# Appendix: A one-site model of pinch-off in a current aperture

## A.1 Premises and conventions

An n-type aperture occupies $-a/2<x<a/2$ between two p-type blocking layers. It has a uniform density $N$ of fully ionised donors and a permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The elementary charge is $q>0$, and charges and capacitances are counted per unit area of a junction plane. Four premises define the problem.

1. **Gradual channel.** The variation of the potential along the current direction is dropped from Poisson's equation, so each cross-section is a one-dimensional problem.
2. **Heavily doped, source-connected p layers.** Their acceptor density $N_A$ is taken in the limit $N/N_A\to0$, in which they are equipotentials. The electrostatic potential $\psi$ is measured from them, so $\psi(\pm a/2)=0$.
3. **Local potential.** The local channel potential $V\ge0$ is defined by an electron quasi-Fermi level that is constant across the section and lies $qV$ below the Fermi level of the source. Neutral n material then has $\psi=U$, where $U=V_{bi}+V$ and $V_{bi}>0$ is the built-in voltage.
4. **Depletion approximation.** The aperture contains no holes, and $\psi\le U$ throughout. The electron density is $n=N$ where $\psi=U$ and $n=0$ where $\psi<U$.

Poisson's equation reads

$$
-\varepsilon\,\psi''=\rho,\qquad \rho=q\,[N-n(x)]. \tag{A1}
$$

The pinch-off voltage $V_p$ is the value of $V$ at which the last electrons leave the cross-section.

## A.2 The one-site model

At fixed $\rho$, Eq. (A1) is the condition that the functional

$$
W[\psi]=\int_{-a/2}^{a/2}\left(\frac{\varepsilon}{2}\,\psi'^2-\rho\,\psi\right)dx
$$

be stationary. The model keeps a single basis function, a triangle that equals 1 at the centre and vanishes at both junctions:

$$
\psi(x)=u\,h(x),\qquad h(x)=1-\frac{2|x|}{a}.
$$

The amplitude $u$ is the potential of one site at $x=0$. Since $h'^2=4/a^2$ and $\int h\,dx=a/2$, the functional becomes

$$
W=\frac12Cu^2-q\left(\frac{Na}{2}-\nu\right)u,\qquad C=\frac{4\varepsilon}{a},\qquad \nu=\int_{-a/2}^{a/2} h\,n\,dx .
$$

The site is thus coupled to each p layer by a capacitance $2\varepsilon/a$. It carries half of the donors of the aperture, $Na/2$, and a weighted electron density $\nu$. Setting $dW/du=0$ gives

$$
Cu=q\left(\frac{Na}{2}-\nu\right). \tag{A2}
$$

Premise 4 is imposed on the site: its potential cannot exceed $U$, and it equals $U$ whenever the site holds electrons. In symbols,

$$
\nu\ge0,\qquad u\le U,\qquad \nu\,(U-u)=0. \tag{A3}
$$

By Eq. (A2), the empty site has the potential

$$
U_0=\frac{qNa/2}{C}=\frac{qNa^2}{8\varepsilon}.
$$

For $U<U_0$ an empty site would violate $u\le U$, so the site is occupied and $u=U$. For $U>U_0$ the choice $u=U$ would require $\nu<0$, so the site is empty. The solution is therefore

$$
u=\min(U,U_0),\qquad \nu=\frac{Na}{2}\,\max\!\left(0,\;1-\frac{U}{U_0}\right). \tag{A4}
$$

The occupation falls linearly with $V$, with slope $-C/q$, and reaches zero at $U=U_0$. This gives

$$
\boxed{V_p=\frac{qNa^2}{8\varepsilon}-V_{bi}} \tag{A5}
$$

The aperture is open at $V=0$ if its width exceeds

$$
a_c=\sqrt{\frac{8\varepsilon V_{bi}}{qN}} .
$$

For $a<a_c$, Eq. (A5) is negative, and the built-in voltage by itself empties the aperture.

## A.3 Comparison with the continuum

For $U<U_0$, Eq. (A1) is solved by a neutral core of width $b$, in which $\psi=U$, flanked by two depleted strips. Continuity of potential and field at the edges of the core gives

$$
\psi(x)=U-\frac{qN}{2\varepsilon}\left(|x|-\frac b2\right)^2,\qquad \frac b2\le|x|\le\frac a2 .
$$

The boundary condition $\psi(\pm a/2)=0$ fixes the core width and the sheet density of electrons:

$$
b=a\left(1-\sqrt{U/U_0}\right),\qquad n_s=Nb. \tag{A6}
$$

The core closes at $U=U_0$, so the general statement for a uniform aperture coincides with Eq. (A5). For $U\ge U_0$ the aperture is empty and $\psi=U_0(1-4x^2/a^2)$.

The agreement extends to every bias below pinch-off. Weighting the continuum electron density with $h$ gives

$$
N\int_{-b/2}^{b/2}h\,dx=\frac{Na}{2}\left[1-\left(1-\frac ba\right)^2\right]=\frac{Na}{2}\left(1-\frac{U}{U_0}\right), \tag{A7}
$$

which is the $\nu$ of Eq. (A4). The unweighted density follows from the site variable as

$$
n_s=Na\left(1-\sqrt{1-\frac{2\nu}{Na}}\right).
$$

The reason for the agreement is an identity. Multiply Eq. (A1) by $h$ and integrate by parts. The slope $h'$ is $+2/a$ on the left half and $-2/a$ on the right half, so for any charge distribution

$$
\int_{-a/2}^{a/2}h\rho\,dx=\varepsilon\int_{-a/2}^{a/2}h'\psi'\,dx=\frac{4\varepsilon}{a}\,\psi(0).
$$

Hence $h/C$ is the Green function for the potential at the centre, and Eq. (A2) holds exactly in the continuum with $u=\psi(0)$. The continuum potential is even, and it is concave because $\rho\ge0$, so its maximum lies at the centre. If electrons are present anywhere, that maximum equals $U$. The continuum values of $\psi(0)$ and $\nu$ thus obey Eq. (A3) as well, and they must equal the one-site solution.

The agreement depends on the choice of basis function. With $\cos(\pi x/a)$ in place of $h$, the capacitance becomes $\pi^2\varepsilon/(2a)$ and the donor charge $2qNa/\pi$. The central potential of the empty aperture is then $(32/\pi^3)\,U_0$, which is too high by 3.2 percent.

The triangle, in turn, does not reproduce the field at the junctions. Its slope at pinch-off has the magnitude $qNa/(4\varepsilon)$, half of the continuum value

$$
E_j=\frac{qNa}{2\varepsilon}=\frac{4U_0}{a}.
$$

## A.4 Finite acceptor density

Premise 2 can be relaxed for p layers that have the same permittivity and are thick enough to keep a neutral region. At pinch-off each junction has uncovered $Na/2$ donors per unit area. Charge balance requires a depleted p strip of thickness $x_p=Na/(2N_A)$, across which the potential drops by $qN_Ax_p^2/(2\varepsilon)=U_0N/N_A$. At a given $V_{bi}$,

$$
V_p=U_0\left(1+\frac{N}{N_A}\right)-V_{bi}, \tag{A8}
$$

which reduces to Eq. (A5) as $N/N_A\to0$.

## A.5 Numbers for a model 4H-SiC channel

Consider a junction-transistor channel with $a$ = 1.5 µm and $N$ = 3.0 × 10¹⁶ cm⁻³ at $T$ = 300 K. The band gap is that of 4H-SiC, $E_g$ = 3.26 eV (compiled value, Deguchi 2016, temperature not stated). Three parameters are assumed: a relative permittivity $\varepsilon_r$ = 10, a conduction-band effective density of states $N_c$ = 2.0 × 10¹⁹ cm⁻³, and a Fermi level in the p layers lying $\Delta_p$ = 0.1 eV above the valence-band edge. The results below belong to this model.

With Boltzmann statistics in the neutral n material, the conduction-band edge lies $\Delta_n=k_BT\ln(N_c/N)$ = 0.168 eV above the electron Fermi level. Aligning the Fermi levels at $V=0$ gives

$$
qV_{bi}=E_g-\Delta_n-\Delta_p ,
$$

so $V_{bi}$ = 2.99 V.

The site has a capacitance $C$ = 23.6 nF/cm² and carries $Na/2$ = 2.25 × 10¹² donors per cm². Their ratio $qNa/(2C)$ is $U_0$ = 15.27 V, and the pinch-off voltage is **$V_p$ = 12.28 V**. The table compares the site occupation with the weighted continuum density on the way to pinch-off.

| $V$ (V) | Site $\nu$, Eq. (A4) (cm⁻²) | Continuum $\int hn\,dx$ (cm⁻²) | Core width $b$ (nm) | $n_s$ (cm⁻²) |
|---|---|---|---|---|
| 0 | 1.81 × 10¹² | 1.81 × 10¹² | 836 | 2.51 × 10¹² |
| 4 | 1.22 × 10¹² | 1.22 × 10¹² | 485 | 1.45 × 10¹² |
| 8 | 6.30 × 10¹¹ | 6.30 × 10¹¹ | 227 | 6.82 × 10¹¹ |
| 12 | 4.07 × 10¹⁰ | 4.07 × 10¹⁰ | 13.6 | 4.08 × 10¹⁰ |

At pinch-off the junction field is $E_j$ = 407 kV/cm. For an assumed acceptor density $N_A$ = 1.0 × 10¹⁹ cm⁻³, the depleted p strips are 2.25 nm thick, and Eq. (A8) raises $V_p$ by 46 mV, less than one percent of its value. At the same donor density, an aperture narrower than $a_c$ = 0.664 µm is pinched off at $V=0$ according to Eq. (A5).

The site occupation $\nu$ and the continuum sheet density $n_s$ reach zero at the same voltage, $V_p$ = 12.28 V, as the plot against $V$ shows for $a$ = 1.5 µm and $N$ = 3.0 × 10¹⁶ cm⁻³ in the limit $N/N_A\to0$. The occupation falls along a straight line through the weighted continuum densities of the table, drawn as points. The unweighted $n_s$ lies above this line and joins it near pinch-off, where the core shrinks to the centre and $h\to1$ across it.

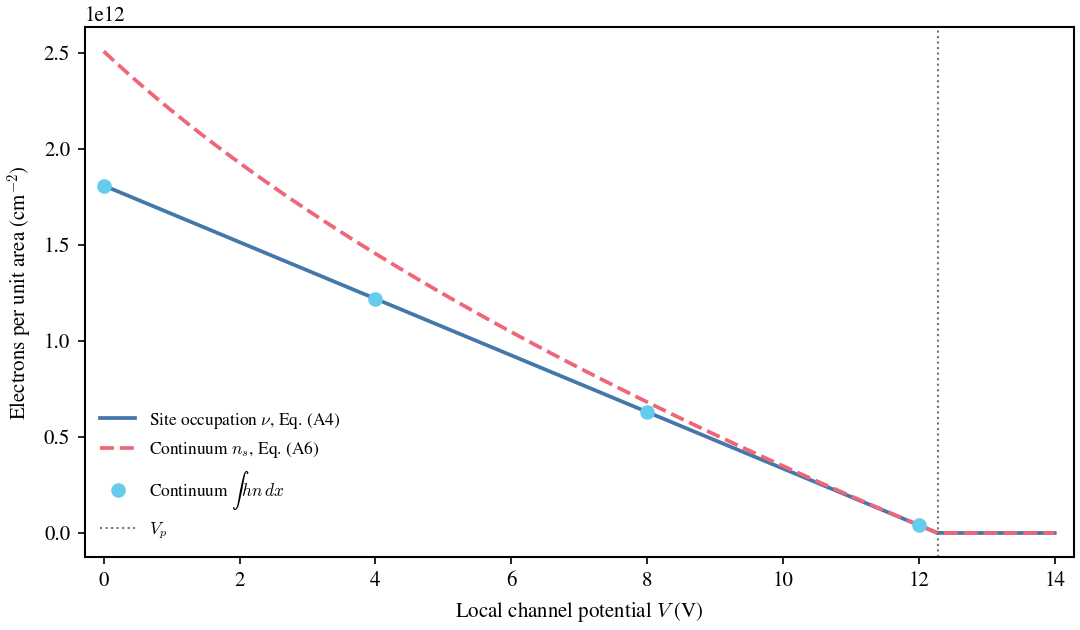

